\section*{How hot must exhaust walls be to stay free of ammonium chloride?}

I grow AlN by hydride vapour epitaxy. The gas leaving the growth zone contains 0.05 bar of NH$_3$ and 0.006 bar of HCl at a total pressure of 1 bar. The rest is carrier gas and other species. On cooling, the two gases can combine to solid NH$_4$Cl. My exhaust pipe is held at 520 K, but one flange sits at 480 K.

Suppose I have the enthalpy $H$ and the entropy $S$ of the reaction that turns the solid back into the two gases. How do I get from them the temperature at which solid first forms on cooling? Why does the product of the two pressures matter? Will salt form in the pipe or on the flange, and how much of the HCl can it take up?

\section*{Answer}

Write $p_A$ for the partial pressure of NH$_3$, $p_B$ for that of HCl, and $p^\circ$ for the standard pressure to which $S$ refers. Solid first forms at
\begin{equation}
T_c=\frac{H}{S-R\ln\left(p_Ap_B/p^{\circ 2}\right)} .
\label{result}
\end{equation}
Walls hotter than $T_c$ stay free of salt. Below I derive this from the Gibbs energy, show that the solid is absent above $T_c$ and present below it, and then find the amount that a cold spot can collect.

\subsection*{Premises and conventions}

The reaction is written in the direction of evaporation,
\begin{equation}
\mathrm{NH_4Cl(s)\;\rightleftharpoons\;NH_3(g)+HCl(g)},
\label{reaction}
\end{equation}
and $H$ and $S$ are its standard enthalpy and entropy per mole of salt. $T$ is the absolute temperature, $R$ the molar gas constant, and $\ln$ the natural logarithm. The derivation uses these premises.

\begin{enumerate}
\item The gas is an ideal mixture at a uniform and constant total pressure $P$. NH$_3$ and HCl are present as free molecules at the stated partial pressures. All other species neither react nor condense; together they are called the carrier, and their mole fraction is positive.
\item The solid is pure NH$_4$Cl in crystals large enough that surface energy can be left out. Its chemical potential is taken as independent of pressure.
\item $H$ and $S$ are positive and do not vary with temperature over the range considered. The two statements agree with each other, since $dH/dT=\Delta C_p$ and $dS/dT=\Delta C_p/T$ both vanish when the heat capacity difference $\Delta C_p$ is zero.
\item Solid appears as soon as its formation lowers the Gibbs energy, so there is no delay by nucleation.
\end{enumerate}

\subsection*{Step 1: the Gibbs energy of forming a little salt}

For a pure ideal gas the chemical potential obeys $(\partial\mu/\partial p)_T=RT/p$, because the right-hand side is the molar volume. Integration from $p^\circ$ to $p$ gives a logarithm. In an ideal mixture each species has the chemical potential it would have alone at its own partial pressure. Hence
\begin{equation}
\mu_i=\mu_i^\circ(T)+RT\ln\frac{p_i}{p^\circ},\qquad i=A,B,
\label{mu}
\end{equation}
while the solid has $\mu_s=\mu_s^\circ(T)$ by premise 2.

Take one mole of exhaust gas and let $\xi$ moles of salt form from it. This removes $\xi$ moles of NH$_3$ and $\xi$ moles of HCl. At fixed temperature and pressure $dG=\sum_j\mu_j\,dn_j$, with $dn_s=d\xi$ and $dn_A=dn_B=-d\xi$, so
\begin{equation}
\frac{dG}{d\xi}=\mu_s-\mu_A-\mu_B .
\label{dG1}
\end{equation}
The standard parts combine to
\begin{equation}
\mu_A^\circ+\mu_B^\circ-\mu_s^\circ=H-TS,
\label{standard}
\end{equation}
which is the standard Gibbs energy of reaction (\ref{reaction}). Inserting (\ref{mu}) and (\ref{standard}) into (\ref{dG1}) gives
\begin{equation}
\frac{dG}{d\xi}=-\left(H-TS+RT\ln Q\right),\qquad Q=\frac{p_Ap_B}{p^{\circ 2}} .
\label{dG2}
\end{equation}
Here is the reason for the product: one molecule of each gas is consumed per formula unit of salt, so the two logarithms add with equal weight.

\subsection*{Step 2: the temperature where the sign changes}

While the gas cools and no salt has formed, its mole fractions $y_A$ and $y_B$ are constant. The total pressure is constant too, so $p_A=y_AP$ and $p_B=y_BP$ do not change, and neither does $Q$. The bracket in (\ref{dG2}) is then a linear function of temperature,
\begin{equation}
H-T\left(S-R\ln Q\right).
\label{linear}
\end{equation}
Assume $S-R\ln Q>0$. For $Q<1$ this follows from $S>0$. The function (\ref{linear}) starts at $H>0$ for $T\to0$, falls with constant slope, and crosses zero once, at the $T_c$ of equation (\ref{result}). Two cases remain.

\begin{itemize}
\item For $T>T_c$ the bracket is negative and $dG/d\xi>0$. Forming salt would raise the Gibbs energy, so none forms.
\item For $T<T_c$ the bracket is positive and $dG/d\xi<0$. Forming salt lowers the Gibbs energy, so by premise 4 it forms.
\end{itemize}

On cooling, $T_c$ is therefore the temperature at which the solid first becomes stable. The first case also covers salt left on a wall from an earlier run. In contact with this gas above $T_c$ it lowers the Gibbs energy by evaporating.

The denominator has a direct meaning. At fixed pressure the molar entropy of gas $i$ is $-(\partial\mu_i/\partial T)_{p}$, which by (\ref{mu}) equals its standard value minus $R\ln(p_i/p^\circ)$. Adding the two gases and subtracting the solid gives $S-R\ln Q$. This is the entropy gained when one mole of salt evaporates into the gas at its actual partial pressures. Equation (\ref{result}) is thus the rule $T=\Delta H/\Delta S$ for a phase change, with the entropy taken at the actual pressures. The enthalpy needs no such correction, since the enthalpy of an ideal gas does not depend on pressure.

\subsection*{Step 3: the same condition as an equilibrium constant}

Define
\begin{equation}
K(T)=\exp\left(\frac{S}{R}-\frac{H}{RT}\right).
\label{K}
\end{equation}
Then $H-TS=-RT\ln K$, and (\ref{dG2}) becomes
\begin{equation}
\frac{dG}{d\xi}=RT\ln\frac{K(T)}{Q} .
\label{dG3}
\end{equation}
Salt forms when $Q>K(T)$, and $T_c$ is the solution of $K(T_c)=Q$. Differentiating (\ref{K}) gives
\begin{equation}
\frac{d\ln K}{dT}=\frac{H}{RT^2}>0,
\label{vanthoff}
\end{equation}
so $K$ rises with temperature, and heating moves the gas away from condensation.

The choice of standard pressure drops out if it is made consistently. Changing $p^\circ$ to $p'$ changes the standard entropy of each gas by $-R\ln(p'/p^\circ)$, hence $S$ by $-2R\ln(p'/p^\circ)$. It changes $R\ln Q$ by the same amount. The difference $S-R\ln Q$, and with it $T_c$, stays the same. An entropy tabulated for one standard pressure must therefore be used with that same pressure in $Q$.

\subsection*{Step 4: from the gas to the walls}

The result so far concerns a gas at one temperature. An exhaust line has hot gas and cooler walls, which calls for two further premises: the gas is nowhere colder than the coldest wall, and separation of species by temperature gradients (thermal diffusion) is left out.

Consider the state without deposit. No species is consumed at the wall, so in a steady state there is no net diffusion towards it. The mole fractions are then uniform up to the wall, and at uniform total pressure $Q$ has the same value everywhere. Let $T_w$ be the temperature of the coldest wall.

If $T_w>T_c$, then (\ref{vanthoff}) gives $K(T)\ge K(T_w)>K(T_c)=Q$ at every point. Salt is unstable throughout the line, in the gas and on the walls. If $T_w<T_c$, then $K(T_w)<Q$ at the coldest wall, and salt forms there. The condition for a clean line is therefore
\begin{equation}
T_w>T_c ,
\label{wall}
\end{equation}
to be met at the coldest point and not on average.

\subsection*{Step 5: how the threshold moves}

Equation (\ref{result}) is simplest when inverted,
\begin{equation}
\frac1{T_c}=\frac{S}{H}-\frac{R}{H}\ln\frac{p_Ap_B}{p^{\circ 2}} .
\label{inverse}
\end{equation}
Differentiating with respect to $\ln p_A$ gives $-T_c^{-2}\,dT_c/d\ln p_A=-R/H$, so that
\begin{equation}
\frac{\partial T_c}{\partial\ln p_A}=\frac{\partial T_c}{\partial\ln p_B}=\frac{RT_c^2}{H} .
\label{sensitivity}
\end{equation}
Equal relative changes of the two pressures have equal effects, however different the pressures are.

Now dilute the exhaust with carrier at constant total pressure so that both partial pressures fall by a factor $d$. Then $Q$ falls by $d^2$, and (\ref{inverse}) gives the new threshold $T_c'$:
\begin{equation}
\frac1{T_c'}=\frac1{T_c}+\frac{2R}{H}\ln d .
\label{dilution}
\end{equation}
Lowering the total pressure by the factor $d$ at fixed mole fractions has the same effect. Setting $T_c'$ equal to the temperature $T_w$ of a cold wall yields the dilution at which that wall is just at the threshold,
\begin{equation}
d_w=\exp\left[\frac{H}{2R}\left(\frac1{T_w}-\frac1{T_c}\right)\right].
\label{dw}
\end{equation}
Any larger dilution keeps the wall clean.

\subsection*{Step 6: how much salt a cold spot can take}

Below $T_c$ salt formation depletes the gas, and $Q$ falls until equilibrium is reached. From one mole of exhaust, $1-2\xi$ moles of gas remain after $\xi$ moles of salt have formed. At constant total pressure
\begin{equation}
Q(\xi)=\left(\frac{P}{p^\circ}\right)^2\frac{(y_A-\xi)(y_B-\xi)}{(1-2\xi)^2} .
\label{Qxi}
\end{equation}
Its logarithmic derivative is
\begin{equation}
\frac{d\ln Q}{d\xi}=\frac{4}{1-2\xi}-\frac1{y_A-\xi}-\frac1{y_B-\xi} .
\label{dlnQ}
\end{equation}
To find the sign, put $a=y_A-\xi$ and $b=y_B-\xi$, both positive. From $(a-b)^2\ge0$ follows $1/a+1/b\ge4/(a+b)$. Because carrier is present, $1-2\xi>a+b$, so $4/(a+b)>4/(1-2\xi)$. The derivative (\ref{dlnQ}) is therefore negative, and $Q(\xi)$ falls steadily.

By (\ref{dG3}), $dG/d\xi=RT\ln[K/Q(\xi)]$ then increases with $\xi$, so $G(\xi)$ is convex and has a single minimum. For $T\ge T_c$ the minimum lies at $\xi=0$. For $T<T_c$ it lies where $Q(\xi)=K(T)$. This confirms $T_c$ as the onset with depletion included.

Let HCl be the scarcer gas, $y_B<y_A$, and abbreviate
\begin{equation}
\kappa=K(T)\left(\frac{p^\circ}{P}\right)^2,\qquad \sigma=y_A+y_B-4\kappa .
\end{equation}
The condition $Q(\xi)=K$ becomes a quadratic equation,
\begin{equation}
(1-4\kappa)\xi^2-\sigma\xi+(y_Ay_B-\kappa)=0 .
\label{quadratic}
\end{equation}
Below $T_c$ we have $\kappa<y_Ay_B\le(y_A+y_B)^2/4<1/4$, so the parabola opens upwards. Its value at $\xi=0$ is $y_Ay_B-\kappa>0$, and at $\xi=y_B$ it is $-\kappa(1-2y_B)^2<0$. The smaller root thus lies between $0$ and $y_B$, and the larger one lies beyond the available HCl. The physical solution is
\begin{equation}
\xi=\frac{\sigma-\sqrt{\sigma^2-4(1-4\kappa)(y_Ay_B-\kappa)}}{2(1-4\kappa)} .
\label{xi}
\end{equation}
Gas held at this temperature cannot deposit more, because $G$ rises again beyond the minimum. If contact with the cold spot ends before equilibrium, less salt forms. The fraction of HCl converted is at most $\xi/y_B$.

The onset is continuous. Differentiating $\ln Q(\xi)=\ln K(T)$ along the equilibrium line and using (\ref{vanthoff}) and (\ref{dlnQ}) at $\xi=0$ gives, just below $T_c$,
\begin{equation}
-\frac{d\xi}{dT}=\frac{H}{RT_c^2}\left(\frac1{y_A}+\frac1{y_B}-4\right)^{-1}.
\label{slope}
\end{equation}

\subsection*{Your exhaust in numbers}

I use a model salt with the stoichiometry of reaction (\ref{reaction}) and the assumed constants $H=$ 175 kJ/mol and $S=$ 285 J/(mol K), with $p^\circ=$ 1 bar. The temperatures and amounts below are results of this model.

Your partial pressures give $\ln Q=$ −8.11, hence $S-R\ln Q=$ 352 J/(mol K). Equation (\ref{result}) then yields
\begin{equation}
T_c=496.5\ \mathrm{K},
\end{equation}
which is 223.4 $^\circ$C.

\textbf{The pipe.} At 520 K it is hotter than $T_c$ and stays clean. Its limit follows from $Q=K$: with NH$_3$ unchanged, the HCl pressure could rise to 0.0406 bar before salt formed there.

\textbf{The flange.} At 480 K it is colder than $T_c$, so salt forms. There $\ln K=$ −9.57, which is below $\ln Q$. Equation (\ref{xi}) gives 4.50 mmol of salt per mole of exhaust gas, so the flange can take up as much as 74.9 per cent of the HCl. By (\ref{slope}), the converted share grows at first by 7.8 per cent of the HCl per kelvin of cooling below $T_c$.

The flange temperature is varied in the figure, which shows the largest share of the HCl that can turn into salt, with the partial pressures before deposition fixed at 0.05 bar of NH$_3$ and 0.006 bar of HCl, the total pressure at 1 bar, and the model values of $H$ and $S$ unchanged. The share is zero above $T_c$, rises continuously from there on cooling, and levels off as the HCl runs out.

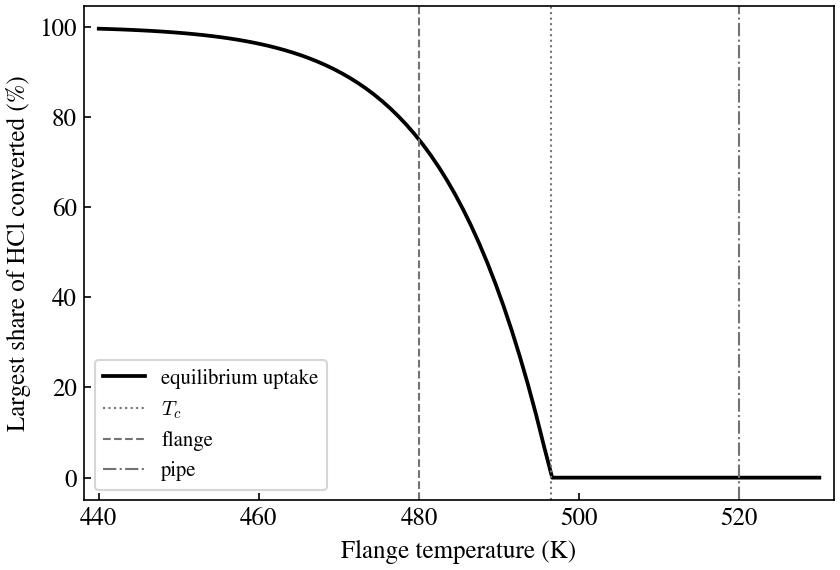

\textbf{The remedy.} Heat the flange above 496.5 K, or dilute the exhaust before it reaches the flange. By (\ref{dw}), both partial pressures must fall by a factor of more than 2.08 for the flange to stay clean at its present temperature.